# Fundamental gap of a Li⁺ model: Kohn–Sham gap plus derivative discontinuity

## Problem

Li⁺ has a fixed point nucleus of charge $Z=$ 3 and $N=2$ electrons. Treat it nonrelativistically, with exchange and without correlation. The one-electron space is spanned by two s functions $\phi=u(r)/(r\sqrt{4\pi})$ with

$$u_a=2a^{3/2}\,r\,e^{-ar},\qquad u_b=\sqrt{\tfrac{(2b)^5}{24}}\;r^2e^{-br}.$$

The exponents are assumed model parameters: $a=$ 2.7 $a_0^{-1}$ and $b=$ 1.0 $a_0^{-1}$. The energies of Li²⁺, Li⁺ and Li are those of determinants built from one common pair of orbitals, the Kohn–Sham (KS) orbitals of Li⁺.

1. Derive the relation between $I-A$, the KS gap and the jump of $v_{xc}$ at integer $N$.
2. Find the jump for exact exchange in terms of Coulomb and exchange integrals.
3. Compute the KS gap, the jump, $I$, $A$ and $I-A$.
4. Find the derivative gap of a functional whose potential is continuous across $N=2$.

**Conventions.** Formulas are in hartree atomic units: lengths in $a_0$, energies in $E_\mathrm{h}=$ 27.211 eV. $E_N$ is the energy with $N$ electrons, $I=E_1-E_2$, $A=E_2-E_3$. The levels $\varepsilon_H$ (highest occupied) and $\varepsilon_L$ (lowest unoccupied) belong to the KS potential reached from below, $N\to2^-$. Superscripts $\mp$ mark the limits $N\to2^\mp$ at fixed $\mathbf r$. The two spin directions of the third electron are mixed equally, so one spin-independent potential suffices.

## Solution

### 1. The gap formula

**Slopes of the energy.** Let $E_N$ be convex in integer $N$. At zero temperature a fractional electron number is a mixture of neighbouring integers:

$$E(2+\omega)=(1-\omega)E_2+\omega E_3,\qquad E(2-\omega)=(1-\omega)E_2+\omega E_1,\qquad 0\le\omega\le1.$$

Hence

$$\left.\frac{dE}{dN}\right|_{2^-}=-I,\qquad \left.\frac{dE}{dN}\right|_{2^+}=-A.$$

**Slopes as KS levels.** Write $n=\sum_i f_i|\phi_i|^2$ and

$$E=\sum_i f_i\langle\phi_i|-\tfrac12\nabla^2|\phi_i\rangle+\int v\,n\,d^3r+U[n]+E_{xc}[n],\qquad U[n]=\tfrac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

$E$ is stationary against changes of the normalised orbitals, so a change of $f_i$ acts to first order through its explicit appearance:

$$\frac{\partial E}{\partial f_i}=\langle\phi_i|-\tfrac12\nabla^2+v+v_H+v_{xc}|\phi_i\rangle=\varepsilon_i .$$

Below $N=2$ the fractional level is $H$; above it is $L$. Therefore

$$-I=\varepsilon_H,\qquad -A=\varepsilon_L^{+}.$$

**The jump.** Both limits have the same density $n_2$. By the Hohenberg–Kohn theorem for noninteracting electrons, $n_2$ fixes the KS potential up to a constant. The external potential $v$ is the same on both sides, and $v_H$ is continuous in $n$. The constant therefore sits in $v_{xc}$:

$$v_{xc}^{+}(\mathbf r)-v_{xc}^{-}(\mathbf r)=\Delta_{xc}.$$

A constant shifts every level equally, so $\varepsilon_L^+=\varepsilon_L+\Delta_{xc}$ and

$$\boxed{I-A=\varepsilon_L-\varepsilon_H+\Delta_{xc}}$$

Premises: exact ensemble functional, convex $E_N$, and densities that a KS potential can produce.

### 2. The jump for exact exchange

Define $E_{Hx}$ as the electron repulsion averaged over the KS determinants of the mixture. With $\phi_1=\phi_H$, $\phi_2=\phi_L$ (real), let

$$(ij|kl)=\iint\frac{\phi_i\phi_j(\mathbf r)\,\phi_k\phi_l(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\quad J_{ij}=(ii|jj),\quad K_{12}=(12|12).$$

**From below.** For $1\le N\le2$ the density is $n=N|\phi_1|^2$. The two-electron determinant has weight $N-1$, so

$$E_{Hx}=(N-1)J_{11}=\frac{N-1}{N^2}\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The derivative of the prefactor is $(2-N)/N^3$, which vanishes at $N=2$. No constant is added to the potential:

$$v_{Hx}^-=\tfrac12v_H,\qquad v_x^-=-\tfrac12v_H .$$

At $N=2$, $\tfrac12v_H$ is the Coulomb potential of $|\phi_1|^2$. With $h=-\tfrac12\nabla^2-Z/r$ and $h_{ii}=\langle\phi_i|h|\phi_i\rangle$,

$$\varepsilon_H=h_{11}+J_{11},\qquad \varepsilon_L=h_{22}+J_{12}.$$

**From above.** The density $n_\omega=2|\phi_1|^2+\omega|\phi_2|^2$ comes from the same KS orbitals for each $\omega$. In the three-electron determinant the added electron repels two electrons and exchanges with the one of equal spin:

$$E_{Hx}[n_\omega]=J_{11}+\omega\,(2J_{12}-K_{12}).$$

For variations that conserve $N$, the part weighted by $\omega$ drops out as $\omega\to0$. Hence $v_{Hx}^+=v_{Hx}^-+\Delta_x$ with a constant $\Delta_x$. The slope along $|\phi_2|^2$ is

$$2J_{12}-K_{12}=\int v_{Hx}^+|\phi_2|^2d^3r=J_{12}+\Delta_x ,$$

so

$$\boxed{\Delta_x=J_{12}-K_{12}}$$

**Check by total energies.** The determinants give

$$E_1=h_{11},\quad E_2=2h_{11}+J_{11},\quad E_3=2h_{11}+h_{22}+J_{11}+2J_{12}-K_{12}.$$

Thus $I=-(h_{11}+J_{11})=-\varepsilon_H$ and $A=-(h_{22}+2J_{12}-K_{12})=-(\varepsilon_L+\Delta_x)$, which reproduces the gap formula.

### 3. Numbers for the model

**One-electron integrals.** Let $S=\langle a|b\rangle$ and $R=\langle a|1/r|b\rangle$. With $M=2a^{3/2}\sqrt{(2b)^5/24}$,

$$S=\frac{6M}{(a+b)^4},\qquad R=\frac{2M}{(a+b)^3},$$

$$h_{aa}=\frac{a^2}{2}-Za,\qquad h_{bb}=\frac{b^2}{6}-\frac{Zb}{2},\qquad h_{ab}=-\frac{a^2}{2}S+(a-Z)R .$$

The last line uses $-\tfrac12u_a''=(-a^2/2+a/r)u_a$. The values are $S=$ 0.3280 and

- $h_{aa}=$ −4.4550 $E_\mathrm{h}$
- $h_{bb}=$ −1.3333 $E_\mathrm{h}$
- $h_{ab}=$ −1.3170 $E_\mathrm{h}$

**Repulsion integrals.** For s functions the angular average of $1/|\mathbf r-\mathbf r'|$ is $1/r_>=\int_{r_>}^\infty ds/s^2$, where $r_>$ is the larger radius. Exchanging the order of integration gives

$$(ij|kl)=\int_0^\infty\frac{Q_{ij}(s)Q_{kl}(s)}{s^2}\,ds,\qquad Q_{ij}(s)=\int_0^s u_iu_j\,dr .$$

**Self-consistent orbitals.** Orthonormalise: $\chi_1=u_a$, $\chi_2=(u_b-Su_a)/\sqrt{1-S^2}$. Then rotate:

$$u_1=\cos\theta\,\chi_1+\sin\theta\,\chi_2,\qquad u_2=-\sin\theta\,\chi_1+\cos\theta\,\chi_2 .$$

Since $du_1/d\theta=u_2$,

$$\frac{dE_2}{d\theta}=4\,[\,h_{12}+(11|12)\,]=4\,\langle\phi_1|h+\tfrac12v_H|\phi_2\rangle .$$

The minimum of $E_2$ therefore removes the off-diagonal KS element, and both orbitals solve the KS problem in this space. The minimum lies at $\theta=$ 0.0257 rad, with $E_2=$ −7.2256 $E_\mathrm{h}$.

| Integral | Value / $E_\mathrm{h}$ |
|---|---|
| $h_{11}$ | -4.4449 |
| $h_{22}$ | -1.0731 |
| $J_{11}$ | 1.6643 |
| $J_{12}$ | 0.5074 |
| $K_{12}$ | 0.0567 |
| $J_{22}$ | 0.3494 |

**Levels and gap.** Multiplication by $E_\mathrm{h}$ in eV gives

| Quantity | Formula | Value / eV |
|---|---|---|
| $\varepsilon_H$ | $h_{11}+J_{11}$ | -75.66 |
| $\varepsilon_L$ | $h_{22}+J_{12}$ | -15.40 |
| KS gap | $\varepsilon_L-\varepsilon_H$ | 60.27 |
| $\Delta_x$ | $J_{12}-K_{12}$ | 12.26 |
| $I$ | $E_1-E_2$ | 75.66 |
| $A$ | $E_2-E_3$ | 3.13 |
| Fundamental gap | $I-A$ | 72.53 |

The sum of KS gap and jump equals $I-A$. The jump supplies 16.9 % of the fundamental gap. $A$ is positive, so the model binds the third electron. These values belong to the two-function exchange model with its assumed exponents.

### 4. A continuous potential

**Semilocal functionals.** Let $v_{xc}(\mathbf r)$ be a continuous function of $n$ and its derivatives at $\mathbf r$. As $\omega\to0$, $n_\omega$ and its derivatives tend to those of $n_2$ at each fixed $\mathbf r\neq0$. Then $v_{xc}^+=v_{xc}^-$ and $\Delta_{xc}=0$. Local exchange, $v_x=-(3n/\pi)^{1/3}$, is one case.

**A comparison with identical orbitals.** Take the explicit, nonlocal functional

$$E_x^{c}[n]=-\tfrac12U[n],\qquad v_x^{c}=-\tfrac12v_H[n].$$

At $N=2$ it has the same exchange energy, potential and orbitals as exact exchange. Its potential is continuous in $n$. Adding $\omega$ electrons in $\phi_2$ gives

$$E^c(2+\omega)=E_2+\omega\,(h_{22}+J_{12})+\tfrac14\omega^2J_{22}.$$

The right-hand slope is $\varepsilon_L$. Removing $\omega$ electrons from $\phi_1$ gives

$$E^c(2-\omega)=E_2-\omega\,(h_{11}+J_{11})+\tfrac14\omega^2J_{11},$$

so the left-hand slope is $\varepsilon_H$. The derivative gap is the orbital gap, 60.27 eV. It falls short of $I-A$ by $\Delta_x=$ 12.26 eV, although the orbitals at $N=2$ are the same.

**Finite differences.** Setting $\omega=1$ in both expressions, with the orbitals kept, gives

$$E^c(3)-2E^c(2)+E^c(1)=\varepsilon_L-\varepsilon_H+\tfrac14(J_{11}+J_{22}),$$

which is 73.97 eV. The added term comes from the curvature of $E^c$ between integers, whereas $\Delta_x$ comes from a change of slope at the integer. A total-energy difference of a continuous functional is thus a different quantity from its derivative gap.

The energy relative to $E_2$ is plotted against $N$ for the exact-exchange ensemble and for $E^c$, with the Li⁺ orbitals kept and $Z=$ 3, $a=$ 2.7 $a_0^{-1}$ and $b=$ 1.0 $a_0^{-1}$ fixed. Both curves leave $N=2$ with the same slope to the left, but to the right $E^c$ falls more steeply, because its slope there lacks $\Delta_x$. Away from $N=2$ the ensemble energy follows straight lines, whereas $E^c$ bends upwards and ends above it at $N=1$ and below it at $N=3$.

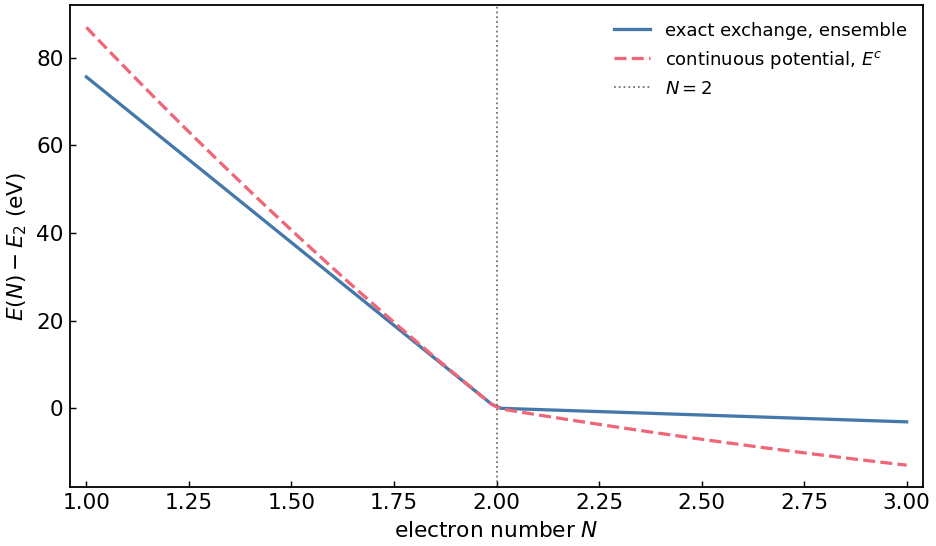

**Result.** For the Li⁺ model, $I-A=$ 72.53 eV, composed of a KS gap of 60.27 eV and a derivative discontinuity of 12.26 eV.